SPECIFIC DIFFERENCE OF THE HYPERFINE SPLITTINGS OF H-LIKE AND Li-LIKE IONS

The ground-state hyperfine splittings ΔE₁ of an H-like ion (1s) and ΔE₂ of the Li-like ion (1s² 2s) with the same nucleus both depend on how the nuclear magnetisation is distributed. We construct a combination Δ′ = ΔE₂ − ξΔE₁ from which this dependence cancels, bound the remainder, and evaluate ξ and Δ′ in closed form for independent electrons.

1. Premises and conventions

(P1) The nucleus is infinitely heavy and has charge Ze, spin I ≥ 1/2 and magnetic moment μ > 0. The moment operator is μ̂ = μÎ/I, with angular momenta in units of ħ. The charge density is non-negative, spherically symmetric and confined to r ≤ R. It gives the electron a potential energy V(r) that is finite at r = 0.

(P2) The magnetisation is μ̂w(r), where w is non-negative, spherically symmetric, confined to r ≤ R and normalised to one. The fraction of the moment inside the radius r is F(r). Thus 0 ≤ F ≤ 1, and F = 1 for r > R.

(P3) Each electron (mass m, charge −e) obeys the Dirac equation in a static central potential. This is V in the H-like ion and V + U in the Li-like ion, where the screening potential U(r) has a constant value U₀ over the nucleus. The Li-like state is one Slater determinant. Radiative corrections and electron interactions beyond U are left out.

(P4) The hyperfine interaction is treated in first order.

(P5) In the radial problem, lengths are in units of ƛ = ħ/(mc) and energies in units of mc². The eigenvalue E includes the rest energy. With the fine-structure constant α, put

a = Zα, γ = √(1 − a²).

We require 0 < a < √3/2, so that 1/2 < γ < 1. The nucleus is small, R ≪ a, and |U₀| is at most of order one. Expansions in R are made at fixed a.

The splittings and the electromagnetic constants are in SI units. The index n = 1 denotes the 1s electron of the H-like ion, and n = 2 the 2s electron of the Li-like ion. Sections 2 to 4 hold for any U allowed by (P3); from Section 5 on, U = 0.

2. The splitting of an s level

Let u be the radial unit vector, σ the Pauli matrices and χ a two-component spin state. The upper and lower components of an s state are

ψ = [1/(r√(4π))] (Pχ, −iQ(σ·u)χ), ∫₀^∞ (P² + Q²) dr = 1.

With W = E − V − U, and U = 0 for the H-like ion, the Dirac equation reduces to

dP/dr = P/r + (W + 1)Q,
dQ/dr = −Q/r − (W − 1)P. (1)

The vector potential of the magnetisation is the cross product of μ̂ with a field of Coulomb form whose source is w. Gauss's law therefore gives, with r in SI units,

A = (μ₀/4π) F(r) (μ̂ × u)/r².

The interaction is ec α_D·A, where α_D are the Dirac matrices, which couple the upper to the lower component. The commutator [σ, σ·u] = 2i u × σ gives

ψ†α_Dψ = [2PQ/(4πr²)] χ†(u × σ)χ.

Next, (u × σ)·(μ̂ × u) = −σ·μ̂ + (σ·u)(μ̂·u), and the average of this over directions is −(2/3)σ·μ̂. Integrating over space and expressing r in units of ƛ leaves the spin operator

[μ₀ec/(3πƛ²)] σ·μ̂ ∫₀^∞ F h dr, with h(r) = −PQ/r². (2)

The operator (2) acts on one electron at a time, so in a determinant its contributions add over the occupied orbitals. The two 1s orbitals of the Li-like ion have the same radial functions and opposite spins, and their contributions cancel. The 2s electron remains.

For the electron angular momentum Ĵ = σ/2 we have σ·μ̂ = 2(μ/I) Î·Ĵ. The product Î·Ĵ equals I/2 for total angular momentum I + 1/2, and −(I + 1)/2 for I − 1/2. The two values of σ·μ̂ thus differ by μ(2I + 1)/I, and

ΔEₙ = Kμ ∫₀^∞ F hₙ dr, K = μ₀ec(2I + 1)/(3πIƛ²). (3)

Write F = 1 − (1 − F) and use the fact that 1 − F vanishes outside the nucleus:

ΔEₙ = Kμ(Tₙ − Bₙ) = KμTₙ(1 − εₙ), (4)

Tₙ = ∫₀^∞ hₙ dr, Bₙ = ∫₀^R (1 − F)hₙ dr, εₙ = Bₙ/Tₙ.

Here KμTₙ is the splitting for a point dipole, and εₙ is the Bohr–Weisskopf correction. All dependence on F lies in Bₙ, which involves the wave function inside the nucleus.

3. The radial functions inside the nucleus

Since V is finite at the origin, one solution of (1) has Q ∝ 1/r and cannot be normalised. The other begins as

P = βr + …, Q = −β(W(0) − 1)r²/3 + …,

and is fixed by the single constant β. Hence h = β²(W(0) − 1)r/3 + … for both states, and we can define

ξ = lim(r→0) h₂/h₁ = β₂²(W₂(0) − 1)/[β₁²(W₁(0) − 1)]. (5)

This number contains neither μ nor F, because (1) contains neither.

Inside the nucleus −V ≥ a/R ≫ 1, so W₁ > 1. The ground-state function P₁ has no node, and the second of equations (1) reads d(rQ)/dr = −r(W − 1)P. Therefore Q₁ has the sign opposite to P₁, and h₁ > 0 for 0 < r ≤ R. We may then define a mismatch η(r) by

h₂(r) = ξh₁(r)[1 + η(r)], η(0) = 0. (6)

To find its order, put x = r/R and v(x) = −RV(Rx). The function v depends on a and on the shape of the charge distribution, but not on R. With Ē₁ = E₁ and Ē₂ = E₂ − U₀, equations (1) become, for x ≤ 1,

dP/dx = P/x + [v + R(Ē + 1)]Q,
dQ/dx = −Q/x − [v + R(Ē − 1)]P. (7)

The state enters through the single parameter RĒ, on which the regular solution depends smoothly. If Ē₂ were equal to Ē₁, the two solutions would be proportional and η would vanish. Consequently

η = O(R(Ē₂ − Ē₁)). (8)

To zeroth order in R, the 1s and 2s functions inside the nucleus have the same shape and differ by a normalisation factor.

4. The specific difference

Insert (6) into the definition of B₂:

B₂ = ξB₁(1 + ⟨η⟩).

Here ⟨η⟩ is the mean of η over the nucleus with the non-negative weight (1 − F)h₁. Its magnitude cannot exceed the largest value |η|max of |η| there. Dividing by T₂ gives

ε₂/ε₁ = f(1 + ⟨η⟩), f = ξT₁/T₂. (9)

The factor f is independent of F. The ratio of the two Bohr–Weisskopf corrections thus depends on the magnetisation through ⟨η⟩ alone, which is of order R.

Now form the difference from (4):

Δ′ = ΔE₂ − ξΔE₁ = Kμ(T₂ − ξT₁) − Kμ(B₂ − ξB₁).

The last bracket equals ξB₁⟨η⟩. Therefore

Δ′ = Kμ(T₂ − ξT₁) + Δ_rem = (1 − f)KμT₂ + Δ_rem, (10)

|Δ_rem| ≤ |η|max ξKμB₁. (11)

The Bohr–Weisskopf term has cancelled, apart from a remainder smaller than itself by a factor of order R. Any other coefficient ξ′ would leave the additional term (ξ′ − ξ)KμB₁. The main term of (10) is μ times a quantity fixed by the spin I and the electronic functions.

5. Amplitudes and integrals for a point charge

From here on U = 0. We first solve (1) for V = −a/r, marking the resulting integrals with a superscript 0. Try

P = C r^γ e^(−λr)(1 − pr), Q = −tC r^γ e^(−λr)(1 − qr). (12)

Equating the coefficients of r^(γ−1), r^γ and r^(γ+1) in (1) gives three pairs of conditions:

ta = 1 − γ, t(1 + γ) = a;
γp + taq = t(E + 1) − λ, ap − t(γ + 2)q = tλ + E − 1;
λp = t(E + 1)q, (1 − E)p = tλq.

The first pair confirms γ² = 1 − a² and gives, for both states,

t = a/(1 + γ), t² = (1 − γ)/(1 + γ).

The integrals below follow from ∫₀^∞ z^(s−1) e^(−z) dz = Γ(s) and Γ(s + 1) = sΓ(s), with z = 2λr.

The 1s state. Put p = q = 0. The second pair becomes λ = t(1 + E) and tλ = 1 − E, whence E₁ = γ and λ = a. Since 1 + t² = 2/(1 + γ), normalisation gives

C₁² = (1 + γ)(2a)^(2γ+1)/[2Γ(2γ + 1)]. (13)

The hyperfine integral converges at the origin because γ > 1/2:

T₁⁰ = tC₁²(2a)^(1−2γ) Γ(2γ − 1) = a³/[γ(2γ − 1)]. (14)

The 2s state. Define N = √(2(1 + γ)), so that 2γ = N² − 2, t = 2a/N² and t² = (4 − N²)/N². Substitution shows that the second and third pairs are satisfied by

E₂ = N/2, λ = a/N,
p = 2λ/[N(N − 1)], q = 2λ/[(N + 2)(N − 1)].

The function P has one node, which identifies the state as 2s. With the weight z^(2γ)e^(−z), the mean of z is N² − 1 and that of z² is N²(N² − 1). The mean of (1 − pr)² is then 2/[N(N − 1)], and that of (1 − qr)² is 2N/[(N + 2)²(N − 1)]. The first plus t² times the second is 8/[N(N − 1)(N + 2)]. Normalisation therefore gives

C₂² = N(N − 1)(N + 2)(2a/N)^(2γ+1)/[8Γ(2γ + 1)]. (15)

In the hyperfine integral the weight is z^(2γ−2)e^(−z). The mean of z is now N² − 3 and that of z² is (N² − 2)(N² − 3). The mean of (1 − pr)(1 − qr) is

1 − 2(N + 1)(N² − 3)/[N(N + 2)(N − 1)] + (N² − 2)(N² − 3)/[N(N + 2)(N − 1)²] = 2/[(N + 2)(N − 1)²].

Multiplying by tC₂²(2λ)^(1−2γ)Γ(2γ − 1) and using (14) and (15), we obtain

T₂⁰ = T₁⁰/[N³(N − 1)]. (16)

6. Finite charge radius

We add one premise.

(P6) In ξ, Tₙ and Bₙ, the terms of order R⁰ and R^(2γ−1) are kept, and those that vanish as R or faster are dropped. By (P5), 0 < 2γ − 1 < 1 < 2γ.

Equations (7) now hold for all x. In the zone r ≪ a the terms R(E ± 1) are small against v and are dropped, so the equations no longer contain the energy. Outside the nucleus v = a/x, and the solutions are the powers x^γ and x^(−γ). We write

Pₙ = CₙR^γ P̃(x), Qₙ = CₙR^γ Q̃(x),

P̃ = x^γ + b x^(−γ), Q̃ = −t x^γ − (b/t)x^(−γ) for x ≥ 1. (17)

The constant b and the continuation of P̃ and Q̃ to x < 1 follow from matching to the regular interior solution. They are the same for both states.

The admixture in (17) has the relative size (R/r)^(2γ). At atomic distances, where the energy and the norm are determined, it is of order R^(2γ). Under (P6) the amplitudes Cₙ therefore keep the values (13) and (15). Definition (5) then gives ξ = C₂²/C₁², and with 1 + γ = N²/2,

ξ = (N − 1)(N + 2)/[2N^(2γ+2)]. (18)

In this zone hₙ dr = Cₙ²R^(2γ−1) h̃ dx, where h̃ = −P̃Q̃/x². For the point charge, h̃ is replaced by t x^(2γ−2). Since t + 1/t = 2/a, equation (17) gives

h̃ − t x^(2γ−2) = 2b/(ax²) + (b²/t)x^(−2γ−2) for x ≥ 1. (19)

This difference is integrable at large x, so its integral may be extended to infinity at the order kept. Hence

Tₙ = Tₙ⁰ − Cₙ²R^(2γ−1)D, D = ∫₀^∞ [t x^(2γ−2) − h̃] dx,

Bₙ = Cₙ²R^(2γ−1)J, J = ∫₀¹ (1 − F)h̃ dx. (20)

The numbers D and J do not depend on the state. Both nuclear terms are proportional to Cₙ², so the charge term cancels from the specific difference together with the magnetisation term: T₂ − ξT₁ = T₂⁰ − ξT₁⁰. Inserting (14), (16) and (18) into (10) gives, under (P1) to (P6) with U = 0,

Δ′ = [Kμa³/(γ(2γ − 1))] × [1/(N³(N − 1)) − (N − 1)(N + 2)/(2N^(2γ+2))]. (21)

This expression contains neither the nuclear radius nor the shape of either distribution, and it is proportional to μ.

For the separate splittings, write Tₙ = Tₙ⁰(1 − δₙ), where δₙ is the finite-charge (Breit–Rosenthal) correction, and define

f₀ = ξT₁⁰/T₂⁰ = (N − 1)²(N + 2)/[2N^(2γ−1)],

S = C₁²R^(2γ−1)/T₁⁰ = (2aR)^(2γ−1)/[tΓ(2γ − 1)]. (22)

Equations (4), (9) and (20) then become

ΔEₙ = KμTₙ⁰(1 − δₙ)(1 − εₙ),
δ₁ = SD, δ₂ = f₀δ₁,
ε₁ = SJ/(1 − δ₁), ε₂ = fε₁,
f = f₀(1 − δ₁)/(1 − f₀δ₁). (23)

The ratio f is thus the function f₀ of Zα, modified by the charge distribution through δ₁.

For small a, N = 2 − a²/4 + …. At N = 2 we have f₀ = 1 and d(ln f₀)/dN = 7/4 − 4 ln 2, so

f₀ = 1 + (ln 2 − 7/16)a² + ….

Since (21) equals (1 − f₀)KμT₂⁰, the ratio Δ′/ΔE₂ vanishes in the nonrelativistic limit. For independent electrons the specific difference is a relativistic effect.

7. A solvable nucleus and the size of the remainder

Let the charge lie on a spherical shell of radius R, so that v = a for x < 1. The regular solution of the energy-free equations is

P̃ = ν sin ax, Q̃ = ν[cos ax − (sin ax)/(ax)].

At x = 1 the ratio −Q̃/P̃ equals τ = 1/a − cot a. Continuity with (17) requires τ(1 + b) = t + b/t and ν sin a = 1 + b, so

b = t(τ − t)/(1 − tτ), ν = (1 + b)/sin a.

Inside the shell, h̃ is a derivative:

h̃ = −(ν²/2a) d/dx [(sin² ax)/x²].

For a magnetisation on the surface, F = 0 for x < 1, and the integral J is immediate. For a uniform magnetisation, F = x³, and one integration by parts leaves the integral of 3 sin² ax. The two results are

J_surf = (ν²/2a)(a² − sin² a),
J_unif = (ν²/2a)[a² − 3/2 + 3(sin 2a)/(4a)]. (24)

In D, the interval x < 1 contributes t/(2γ − 1) − J_surf, and the interval x > 1 is integrated with (19):

D = t/(2γ − 1) − J_surf − 2b/a − b²/[t(2γ + 1)]. (25)

To obtain η, we restore the energy terms. Inside the shell Wₙ = Eₙ + a/R is constant. With kₙ = √(Wₙ² − 1), the regular solution of (1) is, up to a common factor,

Pₙ = sin kₙr, Qₙ = [kₙ/(Wₙ + 1)] [cos kₙr − (sin kₙr)/(kₙr)].

Hence hₙ is proportional to rG(kₙr), where

G(y) = 3 sin y (sin y − y cos y)/y⁴ = 1 − (4/15)y² + ….

Comparison with (6) gives

η(r) = G(k₂r)/G(k₁r) − 1. (26)

In terms of spherical Bessel functions, G = 3j₀(y)j₁(y)/y. Their product expansions make G the product of the factors 1 − y²/y₀² over all positive zeros y₀ of j₀ and j₁, the smallest of which is π. For k₁ < k₂ < π/R, each ratio (1 − k₂²r²/y₀²)/(1 − k₁²r²/y₀²) is positive and falls from 1 as r grows. Therefore |η|max = |η(R)|.

By (P2), B₁ is largest when F = 0 throughout the interior. The bound (11), evaluated with J_surf, thus covers every allowed magnetisation.

8. Numerical illustration: ²⁰⁹Bi⁸²⁺ and ²⁰⁹Bi⁸⁰⁺

The given data are Z = 83, I = 9/2 and two trial moments, μ_A = 4.1106 μ_N and μ_B = 4.092 μ_N, where μ_N is the nuclear magneton. The charge is modelled as a shell of assumed radius 5.5 × 10⁻¹⁵ m, that is, R = 0.0142 in units of ƛ. All results below belong to this model, which has no electron–electron interaction (U = 0) and no radiative corrections.

Electronic factors. From the definitions and from (16), (18) and (22),

a = 0.60568, γ = 0.79571, N = 1.8951,
T₂⁰/T₁⁰ = 0.1641, ξ = 0.1755, f₀ = 1.069.

For μ_A, the point-nucleus splittings are KμT₁⁰ = 5839 meV and KμT₂⁰ = 958.5 meV. Since f₀ > 1, the specific difference is negative.

Nuclear factors. Section 7 and (22) give

b = −0.0472, D = 0.625, S = 0.178,
J_surf = 0.0988, J_unif = 0.0601.

From (23), δ₁ = 0.111, δ₂ = 0.119 and f = 1.0785. With an assumed radius of 6.0 × 10⁻¹⁵ m instead, f would be 1.0791.

Splittings for μ_A. Equation (23) gives the following for three distributions of the moment.

Point dipole: ε₁ = ε₂ = 0,
ΔE₁ = 5189.6 meV, ΔE₂ = 844.5 meV, Δ′ = -66.28 meV.

Uniform magnetisation: ε₁ = 0.0120, ε₂ = 0.0130,
ΔE₁ = 5127.1 meV, ΔE₂ = 833.5 meV, Δ′ = -66.28 meV.

Surface magnetisation: ε₁ = 0.0198, ε₂ = 0.0213,
ΔE₁ = 5086.9 meV, ΔE₂ = 826.5 meV, Δ′ = -66.28 meV.

The differences are formed before rounding, and all three equal the value of (21).

The plot below shows ΔE₁, ΔE₂ and Δ′ from (23), each divided by its point-nucleus value, against the radius of the charge shell for Z = 83, with the moment either a point dipole or spread over the surface. Both splittings fall as the radius grows, by a term proportional to R^(2γ−1), and they fall further for the surface magnetisation. At the order kept in (P6), Δ′ stays at its point-nucleus value for every radius and for both distributions.

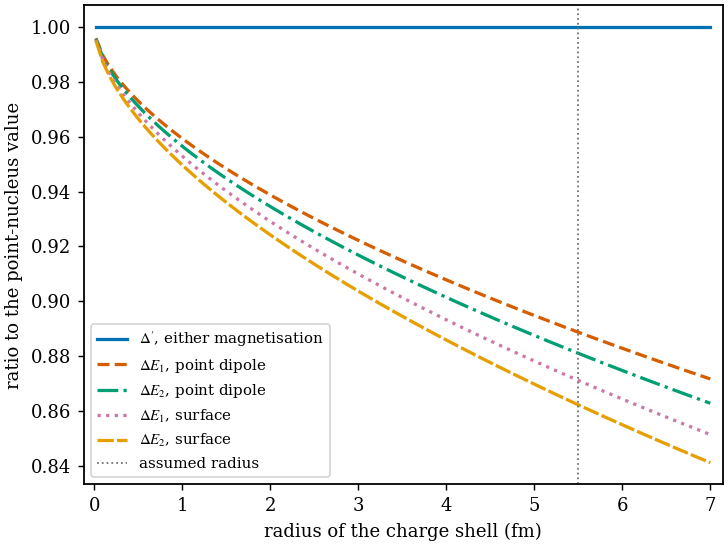

Remainder. With E₁ = γ and E₂ = N/2 we have k₁ < k₂ and k₂R = 0.619 < π. Equation (26) gives |η|max = 7.3 × 10⁻⁴. For the surface magnetisation, ξKμB₁ = 18.0 meV. By (11),

|Δ_rem| ≤ 0.013 meV.

Dependence on the moment. Replacing μ_A by μ_B lowers the moment by 0.45 %. For the surface magnetisation this lowers ΔE₁ by 23 meV. That is less than the 40 meV by which ΔE₁ differs between the uniform and the surface magnetisation. A change of F can therefore mask the change of μ in the H-like splitting.

For the specific difference, (21) gives

Δ′(μ_A) = -66.28 meV, Δ′(μ_B) = -65.98 meV.

The terms of ξ and Tₙ dropped under (P6) contain neither μ nor F, so they leave the ratio of these two values, μ_B/μ_A = 0.99548, unchanged. The two values differ by 0.30 meV, more than twenty times the bound on the remainder. Within the model, Δ′ distinguishes the two moments for every magnetisation allowed by (P2).